# Appendix: The Kittel width from one Fourier mode

A plate with 180-degree stripe domains balances two energies. Narrow stripes cost wall energy, and wide stripes cost depolarisation energy. A single sinusoidal mode of face charge contains both terms and gives the width in closed form. Summing the modes of the stripe pattern then gives the general law

$$
w^2=\frac{\pi^3\varepsilon_0\left[1+\sqrt{\varepsilon_a\varepsilon_c}\right]s\,d}{7\zeta(3)\,P^2},\qquad w\ll d. \tag{1}
$$

Here $w$ is the width of one domain, so the period is $2w$; $d$ is the plate thickness, $s$ the wall energy per wall area and $P$ the magnitude of the spontaneous polarisation. SI units are used, and $\varepsilon_a$ and $\varepsilon_c$ are relative permittivities.

## 1. Premises

The plate fills $|z|<d/2$, with vacuum on both sides and no free charge. The tetragonal $c$ axis lies along $z$ and an $a$ axis along $x$. Flat, thin walls stand at $x=jw$ with integer $j$, and the spontaneous polarisation $P_s(x)$ alternates between $+P$ and $-P$ along $z$. It is held fixed and does not depend on $z$ inside the plate. The remaining dielectric response is linear:

$$
D_x=\varepsilon_0\varepsilon_aE_x,\qquad D_z=\varepsilon_0\varepsilon_cE_z+P_s(x).
$$

The spontaneous polarisation has no divergence inside the plate. It leaves a charge $\sigma(x)=P_s(x)$ on the upper face and $-\sigma(x)$ on the lower face.

The energy of the field together with the linear response is $\tfrac12\int(\varepsilon_0\varepsilon_aE_x^2+\varepsilon_0\varepsilon_cE_z^2)\,dV$, with both permittivities set to 1 in vacuum. With $\mathbf E=-\nabla\phi$, integration by parts turns this into $\tfrac12\int\sigma\phi\,dA$, summed over the two faces with their own charges. The potential is odd in $z$, so both faces contribute equally. Per unit plate area the depolarisation energy is therefore

$$
U=\langle\sigma(x)\,\phi(x,d/2)\rangle_x .
$$

The factor $\tfrac12$ has been cancelled by the two faces. There are $1/w$ walls per unit length along $x$, each of height $d$, so the wall energy per unit plate area is $sd/w$.

## 2. The one-mode model

Replace the face charge by one mode with the same period,

$$
\sigma(x)=A\sin kx,\qquad k=\frac{\pi}{w},
$$

and keep one wall of energy $s$ per area at each zero of the sine. Define

$$
g=\sqrt{\varepsilon_a\varepsilon_c},\qquad r=\sqrt{\varepsilon_a/\varepsilon_c}.
$$

Inside the plate the potential obeys $\varepsilon_a\partial_x^2\phi+\varepsilon_c\partial_z^2\phi=0$, and in vacuum it obeys Laplace's equation. The odd solution that is continuous at the upper face and decays above it is

$$
\phi=\phi_1\sin kx\,\frac{\sinh(rkz)}{\sinh(rkd/2)}\quad(|z|<d/2),
$$

$$
\phi=\phi_1\sin kx\;e^{-k(z-d/2)}\quad(z>d/2).
$$

At the upper face, continuity of $D_z$ requires $\varepsilon_0\varepsilon_c\,\partial_z\phi_{\rm in}-\varepsilon_0\,\partial_z\phi_{\rm out}=\sigma$. Since $\varepsilon_c r=g$, this fixes the amplitude:

$$
\phi_1=\frac{A}{\varepsilon_0k\left[1+g\coth(rkd/2)\right]}.
$$

The average of $\sin^2kx$ is $\tfrac12$, so $U=\tfrac12A\phi_1$. The total energy per plate area is

$$
f(w)=\frac{sd}{w}+\frac{A^2w}{2\pi\varepsilon_0\left[1+g\coth\!\left(\dfrac{\pi rd}{2w}\right)\right]}. \tag{2}
$$

For $w\ll d$ at fixed $r$, the hyperbolic cotangent tends to 1. The faces then decouple and the energy becomes

$$
f(w)=\frac{sd}{w}+\frac{A^2w}{2\pi\varepsilon_0(1+g)}. \tag{3}
$$

Setting the derivative to zero gives

$$
w^2=\frac{2\pi\varepsilon_0(1+g)\,sd}{A^2}. \tag{4}
$$

The second derivative of (3) is $2sd/w^3>0$, so this is the minimum of (3). There the two terms are equal, and $f_{\min}=2sd/w$. The model thus yields the square-root law $w\propto\sqrt d$: a fourfold thickness doubles the width.

## 3. From the mode to the stripe pattern

The stripe pattern is a square wave. Its sine series contains the odd harmonics

$$
\sigma(x)=\sum_{n=1,3,5,\ldots}A_n\sin\frac{n\pi x}{w},\qquad A_n=\frac{4P}{n\pi}.
$$

**First harmonic alone.** Putting $A=A_1=4P/\pi$ into (4) gives

$$
w_1^2=\frac{\pi^3\varepsilon_0(1+g)\,sd}{8P^2}. \tag{5}
$$

This has the form of (1), with 8 in place of $7\zeta(3)=$ 8.4144.

**All harmonics.** Each harmonic of the charge produces a potential with the same $x$ dependence. Different harmonics are orthogonal over a period, so their energies add without cross terms. Harmonic $n$ has wave number $n\pi/w$, and for $w\ll d$ the sum is

$$
U=\frac{w}{2\pi\varepsilon_0(1+g)}\sum_{n\ \rm odd}\frac{A_n^2}{n}
=\frac{8P^2w}{\pi^3\varepsilon_0(1+g)}\sum_{n\ \rm odd}\frac1{n^3}.
$$

The even terms of $\zeta(3)=\sum_{n\ge1}n^{-3}$ add up to $\zeta(3)/8$. The odd terms therefore give $7\zeta(3)/8$, and

$$
U=\frac{7\zeta(3)P^2w}{\pi^3\varepsilon_0(1+g)}. \tag{6}
$$

Minimising $sd/w+U$ gives (1).

**One mode with the full prefactor.** Equations (3) and (6) are the same function of $w$ if the amplitude is chosen as

$$
A_*^2=\sum_{n\ \rm odd}\frac{A_n^2}{n}=\frac{14\zeta(3)}{\pi^2}P^2 . \tag{7}
$$

This gives $A_*=$ 1.3058 $P$, compared with $A_1=$ 1.2732 $P$. With amplitude $A_*$, the one-mode model has the energy of the stripe pattern at every width in the limit $w\ll d$. It therefore has the same equilibrium width and the same minimum energy. The higher harmonics enter the Kittel law through this one number.

## 4. Convergence with the number of modes

Keep the first $M$ odd harmonics, with one wall per width $w$ as before. The factor 8 in (5) is then replaced by $8S_M$, where

$$
S_M=\sum_{j=0}^{M-1}\frac1{(2j+1)^3},\qquad w_M=\frac{w_1}{\sqrt{S_M}}.
$$

Each added mode contributes positive energy, so $w_M$ decreases towards the width $w$ of (1). The function $(2t+1)^{-3}$ is convex, so each omitted term is at most its integral over a unit interval centred on $t=j$. Hence

$$
S_\infty-S_M\le\int_{M-1/2}^{\infty}\frac{dt}{(2t+1)^3}=\frac1{16M^2}.
$$

Because $S_M\ge1$, it follows that

$$
1<\frac{w_M}{w}=\sqrt{\frac{S_\infty}{S_M}}\le1+\frac1{32M^2}.
$$

For $M=1$ the ratio is $w_1/w=\sqrt{7\zeta(3)/8}=$ 1.0256.

The energy penalty for using $w_1$ in the full stripe model is smaller still. With $\rho=w_1/w$, the wall term is divided by $\rho$ and the depolarisation term is multiplied by $\rho$. The two terms are equal at the minimum, so

$$
\frac{f(w_1)}{f_{\min}}=\frac12\left(\rho+\frac1\rho\right).
$$

The excess is 0.032 percent of the minimum energy.

## 5. Numbers for a free-standing plate

Take a model of a free-standing BaTiO$_3$ plate with $d=$ 1000 nm at 300 K. The following parameters are assumed:

| Quantity | Assumed value |
|---|---:|
| spontaneous polarisation $P$ | 0.25 C m$^{-2}$ |
| wall energy $s$ | 0.01 J m$^{-2}$ |
| in-plane permittivity $\varepsilon_a$ | 2000 |
| out-of-plane permittivity $\varepsilon_c$ | 100 |

They give $g=$ 447.2 and $r=$ 4.472. The widths in the limit $w\ll d$ are:

| Modes kept | $S_M$ | Width (nm) |
|---|---:|---:|
| $M=1$ | 1 | 49.609 |
| $M=2$ | 1.0370 | 48.715 |
| $M=3$ | 1.0450 | 48.528 |
| all, equation (1) | 1.0518 | 48.372 |

The compiled lattice constant of tetragonal BaTiO$_3$ is $a=$ 3.994 Å at 300 K (Wikipedia). The width from (1) then corresponds to 121 unit cells along $x$. This count belongs to the model, since it rests on the assumed parameters.

Minimising $sd/w+U$, the step from (6) to (1), is shown here for the stripe pattern in the limit $w\ll d$, with $d=$ 1000 nm, $P=$ 0.25 C m$^{-2}$, $s=$ 0.01 J m$^{-2}$, $\varepsilon_a=$ 2000 and $\varepsilon_c=$ 100 held fixed. The wall energy falls with $w$ and the depolarisation energy rises. The two curves cross at $w=$ 48.4 nm, where their sum has its minimum.

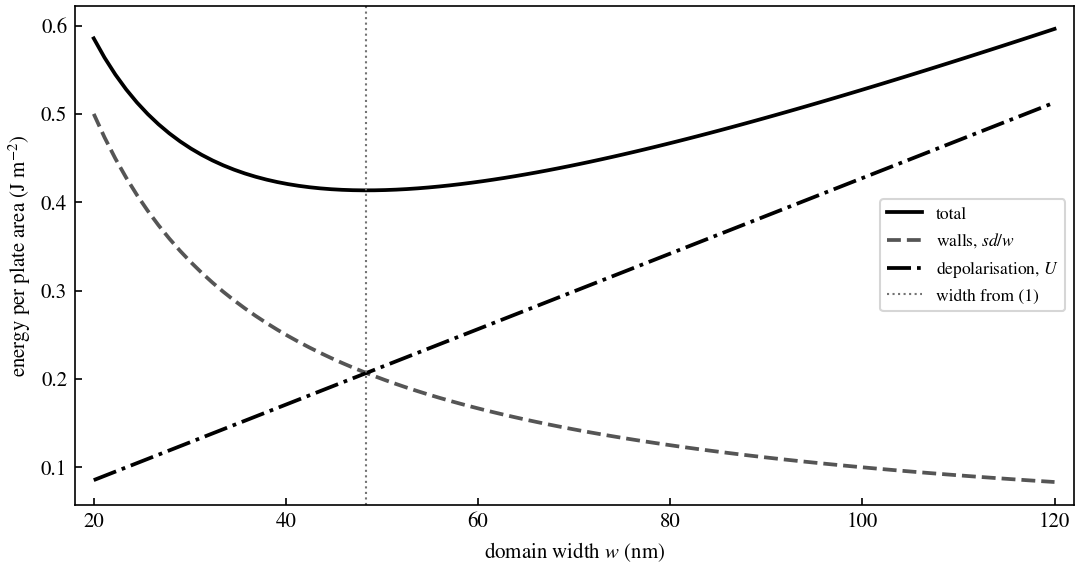

**Thickness condition.** The width from (1) gives $w/d=$ 0.0484. To bound the coupling between the faces, set $y_1=\pi rd/(2w)$. For harmonic $n$ the argument of the hyperbolic cotangent is $ny_1\ge y_1$, so

$$
1+g\le1+g\coth(ny_1)\le(1+g)\coth y_1 .
$$

At this width the coupling therefore lowers $U$ by a fraction of at most

$$
1-\tanh y_1=\frac{2}{e^{2y_1}+1}.
$$

Here $y_1=$ 145.2, and the bound is 1.4 × 10⁻¹²⁶. Solving $f'(w)=0$ numerically from (2), with $A=4P/\pi$ and the hyperbolic cotangent retained, gives 49.609 nm, in agreement with the closed form (5).

**Comparison with a single domain.** Without stripes, $D_z=0$ in the plate, so $E_z=-P/(\varepsilon_0\varepsilon_c)$. The energy per plate area is

$$
f_{\rm single}=\frac{P^2d}{2\varepsilon_0\varepsilon_c}.
$$

For the assumed parameters this is 35.3 J m$^{-2}$. The stripe pattern has $f_{\min}=2sd/w=$ 0.413 J m$^{-2}$, half from the walls and half from the depolarisation field. The stripes thus have the lower energy in this model.

## 6. Comparison with the general statement

| Property | One mode, $A=4P/\pi$ | One mode, $A=A_*$ | Stripe pattern |
|---|---|---|---|
| Thickness law | $w\propto\sqrt d$ | $w\propto\sqrt d$ | $w\propto\sqrt d$ |
| Permittivity factor in $w^2$ | $1+\sqrt{\varepsilon_a\varepsilon_c}$ | $1+\sqrt{\varepsilon_a\varepsilon_c}$ | $1+\sqrt{\varepsilon_a\varepsilon_c}$ |
| Number multiplying $P^2$ in the denominator | 8 | $7\zeta(3)$ | $7\zeta(3)$ |
| Minimum energy | $2sd/w_1$ | $2sd/w$ | $2sd/w$ |

The mode's decay into vacuum supplies the 1 in the permittivity factor, and its decay into the plate supplies $\sqrt{\varepsilon_a\varepsilon_c}$. The square-wave shape supplies $7\zeta(3)$. Equation (1) follows for fixed $P$, thin flat walls, linear background response, no free charge, and $w\ll d$ at fixed $\varepsilon_a/\varepsilon_c$.